Dear colleague,

For an InAlN barrier on GaN, the calculated interface charge depends on which zero of polarisation goes with which piezoelectric constant. The seven problems below derive the matching pair for the zincblende reference and then apply it to your stack.

CONVENTIONS

The z axis points up, along the hexagonal axis in wurtzite and along [111] in zincblende, from a cation to the anion bonded to it along that axis. Layer 1 is the buffer below, layer 2 the barrier above. The elementary charge e is positive. The letter a is the hexagonal in-plane lattice constant; for a cubic crystal with cube edge a_c it is a = a_c/√2. The in-plane cell has area A. Polarisations are z components at zero macroscopic field, and a positive strain is a stretch.

Four symbols must stay apart:
P is the formal polarisation, defined modulo e/A.
R(a) is the formal polarisation of the zincblende reference with in-plane constant a.
Δ = P − R(a) is the zincblende-referenced polarisation at the actual in-plane constant.
P_ZB is the value of Δ in the relaxed crystal, the zincblende-referenced spontaneous polarisation.

The reference is a cubic crystal scaled as a whole until its (111) planes have in-plane constant a. It stays cubic at every a, so it has no piezoelectric part of its own.

PROBLEM 1. The reference is not zero

Find R(a) for a cubic III-nitride. The cation core has charge +3e and the nitrogen core +5e. The eight valence electrons per formula unit fill four orbitals in pairs, one orbital on each bond of the nitrogen atom, and the tetrahedral symmetry carries the four orbital centres into one another.

Solution. The four bonds of the nitrogen atom point along (1,1,1), (1,−1,−1), (−1,1,−1) and (−1,−1,1), up to a common sign. These vectors add to zero. By symmetry each orbital centre lies at the same fraction of its bond, so the mean position of the eight electrons is the nitrogen site, whatever that fraction is. For the dipole, the nitrogen site therefore carries +5e − 8e = −3e, and the cation site carries +3e.

Next, the geometry. Successive cation planes along [111] are d = a_c/√3 apart. The bond along the axis has length √3 a_c/4 = 3d/4. The nitrogen plane thus lies 3d/4 above one cation plane and d/4 below the next.

Pair each cation plane with the nitrogen plane d/4 below it. The dipole per in-plane cell is 3e·d/4, and the volume is A·d, so

R = (3/4)·e/A.

The in-plane cell is a rhombus of side a with area A = √3 a²/2. Hence

R(a) = √3 e/(2a²).

The other pairing puts the nitrogen plane 3d/4 above the cation and gives −(9/4)·e/A. The two values differ by 3e/A, a whole number of quanta e/A, so they describe the same crystal. I keep the first branch throughout.

The result contains a and no other property of the compound. It is the same function for GaN, AlN and InN, and for an alloy treated as an averaged crystal with trivalent cations.

PROBLEM 2. When the reference drops out

Layers 1 and 2 meet at a coherent interface. Find the bound interface charge σ in terms of Δ, and the condition under which R disappears from it.

Solution. Let the interface be insulating and free of charged defects, and let the formal polarisation pass from P₁ to P₂ along a continuous path on which the gap stays open. The bound charge density is −dP/dz. Its integral through the interface is

σ = P₁ − P₂.

This is the interface theorem for two insulators with a common in-plane cell; the continuous path fixes the branch.

Insert P = R + Δ in each layer:

σ = R(a₁) − R(a₂) + Δ₁ − Δ₂,

where a₁ and a₂ are the in-plane constants at which the two polarisations are evaluated. R(a) falls strictly as a grows. On one branch, the first two terms therefore cancel if a₁ = a₂, and under no other condition. A coherent interface has this common a, so

σ = Δ₁ − Δ₂ at common a.

The condition applies to the values put into the formula as well as to the crystal. If formal polarisations of two relaxed crystals are subtracted, R(a₁) − R(a₂) stays behind, and the strain terms have to remove it. Conversely, if Δ is used, the strain terms must describe how Δ changes, and not how P changes. Problems 3 and 4 find these terms.

PROBLEM 3. The proper constant and the area

A crystal lies between short-circuited contacts on its two z faces. It is stretched equally along both in-plane directions by ε, while the strain ε₃ along z is held at zero. The proper constant e31p is defined by the charge that flows: per unit of initial area and unit of ε, this charge is 2·e31p. The factor 2 counts the two in-plane directions. Find dP/dε at ε = 0.

Solution. The charge associated with one in-plane cell is A·P. The flow is the change of this product, so

2·e31p = (1/A₀) d(A·P)/dε at ε = 0,

where A₀ is the relaxed cell area. With A = A₀(1+ε)² the derivative of the product is

2·e31p = dP/dε + 2P₀,

where P₀ is the formal polarisation of the relaxed crystal. Therefore

dP/dε = 2(e31p − P₀).

The combination e31p − P₀ is the improper constant that belongs to the formal polarisation. The subtracted P₀ is pure geometry: a fixed dipole per column is spread over a larger area.

Now change the branch, P → P + n·e/A. The product A·P changes by n·e, which does not depend on strain. Hence e31p is the same on every branch, while the improper constant is not. The improper constant must therefore be paired with the polarisation from which it was formed.

For a strain along z at fixed a, the area does not change. The constant e33 = dP/dε₃ needs no such correction.

PROBLEM 4. The constant that belongs to the zincblende reference

Find the constant that describes the change of Δ with in-plane strain.

Solution. The reference follows the actual in-plane constant a = a₀(1+ε), so

R(a) = R(a₀)/(1+ε)², and dR/dε = −2R(a₀) at ε = 0.

Subtract this from the result of Problem 3:

dΔ/dε = 2(e31p − P₀) + 2R(a₀).

Since P₀ = P_ZB + R(a₀), the large reference terms cancel:

dΔ/dε = 2(e31p − P_ZB).

The effective constant is thus

e31eff = e31p − P_ZB.

There is a shorter way to see it. The product A·R equals 3e/4 at every a. Hence A·Δ and A·P differ by a constant and have the same strain derivative, 2·A₀·e31p. Dividing by the growing area subtracts whichever polarisation is being divided: P₀ for the formal quantity, P_ZB for the zincblende-referenced one.

What is subtracted here is P_ZB, the difference between wurtzite and the reference. It is not R, the formal polarisation of the reference itself.

The constant e33 is unchanged, because R depends on a alone and a strain along z leaves a fixed.

PROBLEM 5. The coherent barrier

A barrier with relaxed constant a₂ grows coherently on a relaxed buffer with constant a₁. Its top face is free of stress. Take the elastic law at zero field and strains to first order. Find σ.

Solution. The in-plane strain of the barrier is

ε = a₁/a₂ − 1.

The part of the elastic energy density that contains ε₃ is 2·C13·ε·ε₃ + C33·ε₃²/2. Its derivative with respect to ε₃ is the stress along z. Setting it to zero gives

ε₃ = −η·ε, with η = 2·C13/C33.

The barrier then has

Δ₂ = P_ZB,2 + [2(e31p − P_ZB,2) − η·e33]·ε,

with all constants those of the barrier. The buffer is relaxed, so Δ₁ = P_ZB,1. Both values now refer to the common in-plane constant a₁, and Problem 2 gives

σ = P_ZB,1 − P_ZB,2 − [2(e31p − P_ZB,2) − η·e33]·ε.

This is the consistent zincblende-referenced formula.

PROBLEM 6. Four recipes

Each polarisation in the formula may be zincblende-referenced or formal, and each may be combined with different versions of e31. Compare these four recipes:

Z1: P_ZB in both layers, with e31p − P_ZB,2.
Z2: P_ZB in both layers, with e31p.
Z3: P_ZB in both layers, with e31p − P₀,₂.
F1: formal P₀ in both relaxed layers, with e31p − P₀,₂.

Here P₀,₂ = P_ZB,2 + R(a₂). Find how far each of the last three departs from Z1.

Solution. The strain term enters σ as −2·e31·ε, where e31 stands for the constant chosen.

Z2 leaves out −P_ZB,2 in that constant. The departure is

σ(Z2) − σ(Z1) = −2·P_ZB,2·ε.

Z3 subtracts P₀,₂ where P_ZB,2 belongs, so its constant is too low by R(a₂). The departure is

σ(Z3) − σ(Z1) = +2·R(a₂)·ε.

F1 has the same constant as Z3, but it also contains the difference of the two references at their relaxed constants:

σ(F1) − σ(Z1) = R(a₁) − R(a₂) + 2·R(a₂)·ε.

With a₁ = a₂(1+ε) this becomes

σ(F1) − σ(Z1) = R(a₂)·ε²(3 + 2ε)/(1+ε)².

The first-order terms have cancelled. F1 and Z1 are therefore the same result to the order in strain that both keep, while Z2 and Z3 are wrong already in first order.

The remaining second-order difference comes from expanding 1/(1+ε)². It disappears if the area factor is kept whole. Take A·P/A₀ as linear in the strains:

P₂ = [P₀,₂ + (2·e31p − η·e33)·ε]/(1+ε)².

The reference part of this expression is R(a₂)/(1+ε)² = R(a₁), which cancels the reference part of P₁ identically. What remains is

σ = P_ZB,1 − [P_ZB,2 + (2·e31p − η·e33)·ε]/(1+ε)².

In this form the proper constant appears by itself, and the division by the area supplies the term −P_ZB,2. Adding that term to the constant a second time would count it twice.

PROBLEM 7. In0.17Al0.83N on GaN

Evaluate the four recipes for a model of this stack, and find the indium fraction at which they agree.

Solution. The composition is given. All other material parameters below are assumed, so the charges are those of the model.

Assumed in-plane constants: 3.19 Å for GaN, 3.11 Å for AlN and 3.54 Å for InN, with linear interpolation in the alloy.
Assumed P_ZB: −0.03 C/m² for the buffer and −0.08 C/m² for the barrier.
Assumed barrier constants: e31p = −0.6 C/m², e33 = 1.4 C/m² and η = 0.55.

Step 1, the strain. Interpolation gives a₂ = 3.1831 Å for the relaxed barrier. The buffer constant is larger, so the barrier is stretched by ε = 0.217 %.

Step 2, the reference. From Problem 1,
R(a₁) = 1.3635 C/m² at the buffer constant,
R(a₂) = 1.3694 C/m² at the relaxed barrier constant.
Their difference R(a₁) − R(a₂) is −0.00592 C/m². This is the amount left over if relaxed formal values are subtracted without the matching strain term.

Step 3, the effective constant. It is
e31eff = e31p − P_ZB,2 = −0.520 C/m².
The improper constant of the formal polarisation is e31p − P₀,₂ = −1.89 C/m². The two numbers describe the same crystal with different zeros.

Step 4, the interface charge. The difference of the spontaneous terms is 0.0500 C/m². The strain term adds 0.00392 C/m². Together,

σ = 0.05392 C/m², or σ/e = 3.37 × 10¹³ cm⁻².

The sign is positive: the bound charge at this interface attracts electrons.

Step 5, the comparison.

Recipe | σ (C/m²) | σ/e (cm⁻²)
Z1 | 0.05392 | 3.366 × 10¹³
Z2 | 0.05427 | 3.387 × 10¹³
Z3 | 0.05986 | 3.736 × 10¹³
F1 | 0.05394 | 3.367 × 10¹³

Z1 and F1 agree to better than one part in a thousand. Z2 departs from Z1 by 2.16 × 10¹¹ cm⁻², and Z3 by 3.71 × 10¹² cm⁻². The error of Z3 is larger than the whole strain term of the consistent formula.

With the area factor kept whole, as at the end of Problem 6, the model gives σ = 0.05391 C/m². This too agrees with Z1 to better than one part in a thousand.

Step 6, the matched composition. The strain vanishes when the interpolated constant equals that of the buffer. With the assumed end values this happens at the indium fraction

x₀ = (a_GaN − a_AlN)/(a_InN − a_AlN) = 0.186.

At x₀ all four recipes give P_ZB,1 − P_ZB,2, because each departure found in Problem 6 vanishes with ε. Agreement there therefore does not test the choice of e31. Your composition lies below x₀, where ε is positive. Above x₀ the strain changes sign, and with it the errors of Z2 and Z3.

The interface charge σ is plotted against the indium fraction of the barrier for the four recipes, on the relaxed GaN buffer and with P_ZB,1 = −0.03 C/m², P_ZB,2 = −0.08 C/m², e31p = −0.6 C/m², e33 = 1.4 C/m² and η = 0.55 held fixed. The curves cross at x₀; away from it F1 stays almost on top of Z1 and Z2 departs slightly, while Z3 is much steeper, too high below x₀ and too low above it.

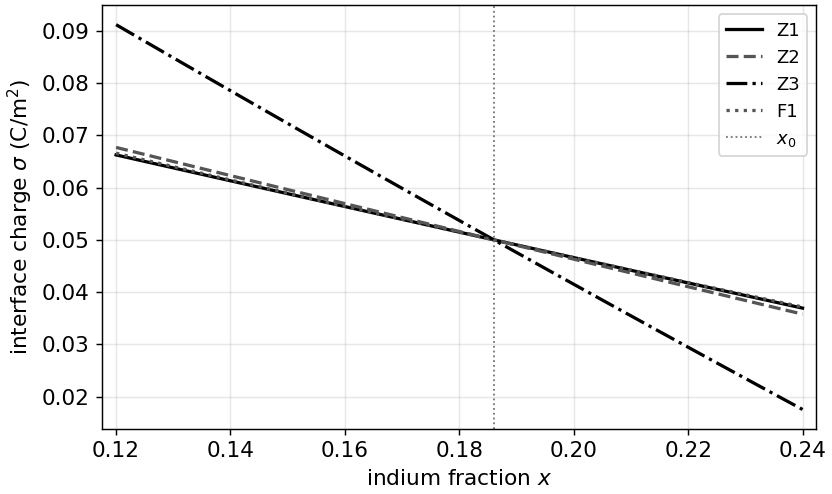

For your stack, the rule is this: put P_ZB of each relaxed layer into the spontaneous terms, and e31p − P_ZB of the strained barrier into the strain term. If you start from formal polarisations instead, subtract the formal value from e31p as well.